# Depth limit for bottom-up filling of a copper via

## Problem

I take a cylindrical through-silicon via that is to be filled with copper by electroplating. Its seeded surface has diameter $2R$ = 5 µm and depth $h$. At time $t=0$ the floor, the wall and the flat field around the mouth all carry the same accelerator coverage $q$ = 0.01, measured as a fraction of a monolayer.

I describe the filling by a flat-floor model with five premises.

1. Each surface advances along its normal at the speed $V=v_1\theta$, where $\theta$ is the local coverage. Background suppression is perfect, meaning that $V=0$ at $\theta=0$. The coefficient $v_1$ is the same at all depths and times, and I assume the model value $v_1$ = 50 nm/s.
2. The cavity stays a right circular cylinder of radius $r(t)$, with a flat floor at height $y(t)$ above the initial floor. The model has no rounding at the mouth.
3. The accelerator rides on the moving surface. It neither adsorbs from the electrolyte nor diffuses along the surface, and below saturation its amount is conserved. Accelerator on any area eliminated at the corner between wall and floor goes to the floor.
4. Coverage is capped at one monolayer, $\theta=1$. Any excess leaves the surface and is not passed to a neighbouring surface.
5. The fill is void-free if the floor reaches the plane of the original mouth, $y=h$, while $r>0$. If the wall closes on the axis first, I count the resulting seam as a void.

I want to find:

**(a)** the limiting void-free depth $h_{\max}$ for $0<q<1$, and its value for this via;

**(b)** the filling time, the remaining radius and the copper thickness on the field for a depth of 20 µm;

**(c)** whether a via of the same diameter and a depth of 50 µm fills, and which initial coverages would fill it.

## Solution

I write $\theta_w$ for the wall coverage and $\theta_f$ for the floor coverage. Premise 1 gives

$$\frac{dr}{dt}=-v_1\theta_w,\qquad \frac{dy}{dt}=v_1\theta_f,\qquad r(0)=R,\quad y(0)=0 .$$

Dividing the second equation by the first eliminates both time and $v_1$:

$$\frac{dy}{dr}=-\frac{\theta_f}{\theta_w}. \tag{1}$$

I measure amounts of accelerator as coverage times area, since the number of sites per unit area cancels from each balance.

### The wall sets the available time

A band of wall of height $dz$ above the floor moves radially and keeps its accelerator. Its balance is $2\pi r\theta_w\,dz=2\pi Rq\,dz$, so

$$\theta_w=\frac{qR}{r}. \tag{2}$$

The wall equation becomes $r\,dr/dt=-v_1qR$, which integrates to

$$t=\frac{R^2-r^2}{2qRv_1}. \tag{3}$$

Equations (2) and (3) hold until the wall saturates, at the radius and time

$$r_2=qR,\qquad t_2=\frac{R}{v_1}\,\frac{1-q^2}{2q}.$$

The wall then covers the remaining distance $qR$ at the speed $v_1$, and it closes at

$$t_c=t_2+\frac{qR}{v_1}=\frac{R}{v_1}\,\frac{1+q^2}{2q}. \tag{4}$$

### Stage I: neither surface is saturated

The floor holds its own initial accelerator, $\pi R^2q$, plus that of the wall it has overrun. By (2) the wall carries $2\pi Rq$ per unit height whatever its current radius, so the floor has collected $2\pi Rqy$ on rising to height $y$. The balance is

$$\pi r^2\theta_f=\pi R^2q+2\pi Rqy,\qquad \theta_f=\frac{qR\,(R+2y)}{r^2}. \tag{5}$$

I insert (2) and (5) into (1), and $q$ cancels:

$$\frac{dy}{dr}=-\frac{R+2y}{r}.$$

Separating variables and integrating from $(r,y)=(R,0)$ gives $\tfrac12\ln[(R+2y)/R]=\ln(R/r)$. Hence

$$y=\frac R2\left(\frac{R^2}{r^2}-1\right),\qquad \theta_f=q\left(\frac Rr\right)^4. \tag{6}$$

The floor saturates when $\theta_f=1$. From (6) and (3), this happens at

$$r_1=Rq^{1/4},\qquad y_1=\frac R2\left(q^{-1/2}-1\right),\qquad t_1=\frac{R}{v_1}\,\frac{1-q^{1/2}}{2q}. \tag{7}$$

For $0<q<1$ I have $q^{1/4}>q$, so $r_1>r_2$. The floor therefore saturates before the wall, which justifies my use of (2) throughout this stage.

### Stage II: the floor is saturated

The floor keeps shrinking and keeps receiving accelerator, so it stays at $\theta_f=1$ and rises at $v_1$. The wall still obeys (2), and (1) becomes $dy/dr=-r/(qR)$. Integration from $(r_1,y_1)$ gives

$$y=y_1+\frac{r_1^2-r^2}{2qR}. \tag{8}$$

The stage ends at $r=r_2$, where the floor height is

$$y_2=y_1+\frac R2\left(q^{-1/2}-q\right)=R\left(q^{-1/2}-\frac12-\frac q2\right).$$

### Stage III: both surfaces are saturated

Now $dy/dr=-1$, so the floor gains a further height $qR$ while the radius falls from $qR$ to zero.

### (a) The limiting depth

By premise 5 the via fills if its depth is less than the height that the floor has reached at closure, $y_2+qR$. Under premises 1 to 5 and for $0<q<1$, the limit is

$$\boxed{\,h_{\max}=R\left(q^{-1/2}-\frac12+\frac q2\right)} \tag{9}$$

It does not contain $v_1$, so my assumed speed sets the times and leaves the lengths unchanged. The limit is finite because of the cap: without saturation, (6) would hold down to $r=0$ and $y$ would diverge. For $q\to1$, equation (9) gives $h_{\max}\to R$, the distance that a floor rises when it moves as fast as the wall.

With $R$ = 2.50 µm and $q^{-1/2}$ = 10.0, I obtain

$h_{\max}$ = 2.50 µm × (10.0 − 1/2 + 0.005) = **23.76 µm**.

The model's limiting aspect ratio is $h_{\max}/2R$ = 4.75.

The time scale is $R/v_1$ = 2.50 µm / (0.0500 µm/s) = 50 s. For a via of depth $h_{\max}$ the sequence is:

| Event | $t$ (s) | $r$ (µm) | $y$ (µm) | $\theta_w$ | $\theta_f$ |
|---|---|---|---|---|---|
| Start | 0 | 2.50 | 0 | 0.01 | 0.01 |
| Floor saturates | 2250.00 | 0.791 | 11.25 | 0.0316 | 1 |
| Wall saturates | 2499.75 | 0.0250 | 23.74 | 1 | 1 |
| Wall closes | 2500.25 | 0 | 23.76 | 1 | 1 |

### (b) The via of depth 20 µm

This depth lies between $y_1$ and $y_2$, so the via fills and the floor reaches the mouth during stage II. The floor rises at $v_1$ after $t_1$, which gives the filling time $t_f=t_1+(h-y_1)/v_1$:

$t_f$ = 2250 s + 8.75 µm / (0.0500 µm/s) = **2425 s**.

Stage I takes 92.8 % of this time and supplies 56.25 % of the rise.

Setting $y=h$ in (8), I find the remaining radius from $r_f^2=r_1^2-2qR\,(h-y_1)$:

$r_f^2$ = 0.6250 µm² − 2 × 0.01 × 2.50 µm × 8.75 µm = 0.1875 µm²,

so $r_f$ = **0.433 µm**.

The flat field does not change its area, so it keeps the coverage $q$ and gains the thickness $d=qv_1t_f$:

$d$ = 0.01 × 0.0500 µm/s × 2425 s = **1.21 µm**.

### (c) The via of depth 50 µm

This depth exceeds $h_{\max}$, so the via does not fill at $q$ = 0.01. The wall closes above the floor and leaves a seam of length $h-h_{\max}$ = 26.2 µm.

To see which way the coverage must change, I differentiate (9):

$$\frac{dh_{\max}}{dq}=\frac R2\left(1-q^{-3/2}\right)<0\qquad(0<q<1).$$

The limit thus falls monotonically from infinity to $R$ as $q$ goes from 0 to 1, and each depth $h>R$ has a single threshold coverage $q_*$. It satisfies

$$q_*^{-1/2}-\frac12+\frac{q_*}{2}=\frac hR .$$

Here $h/R$ = 50 µm / 2.50 µm = 20.0, and the numerical root is $q_*$ = **0.00238**. In the model the via fills without a void for $0<q<q_*$.

The initial coverage $q$ runs along the logarithmic axis of the plot, which shows the limiting depth $h_{\max}$ from (9) and the height $y_1$ at which the floor saturates from (7), both for $R$ = 2.50 µm. A via fills if its depth lies below the $h_{\max}$ curve, which falls toward $R$ as $q\to1$. This curve crosses the depth of 50 µm at $q_*$ and has dropped to 23.76 µm at the given coverage $q$ = 0.01.

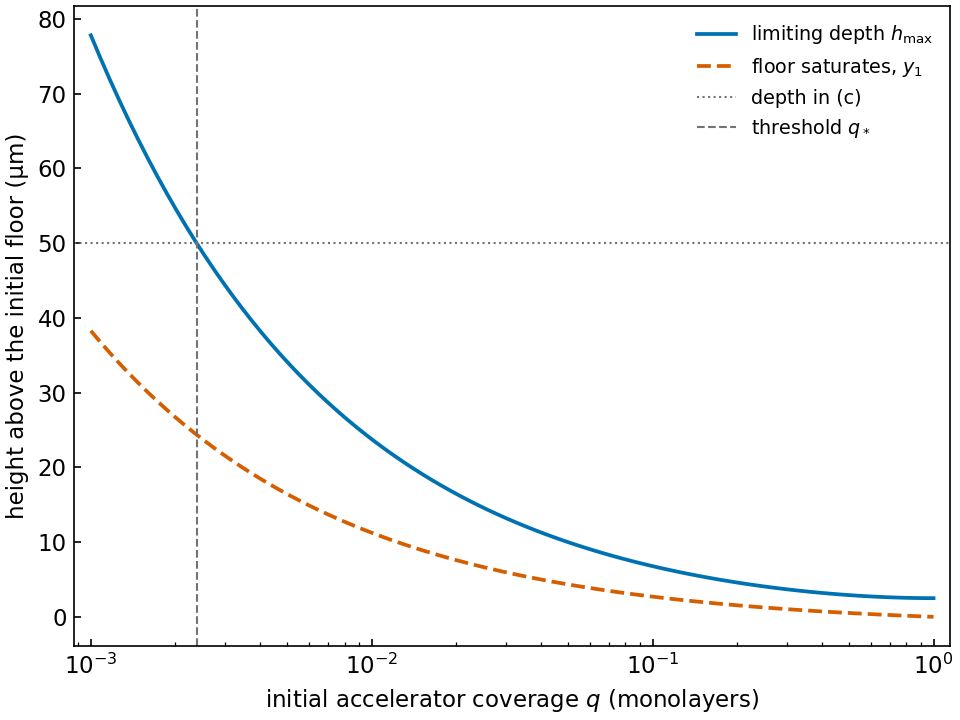

As $q$ approaches $q_*$ from below, the floor reaches the mouth just as the wall closes, so the filling time tends to (4) evaluated at $q_*$. With my assumed $v_1$ this time is 1.05 × 10⁴ s, which is 4.20 times the closure time at the original coverage.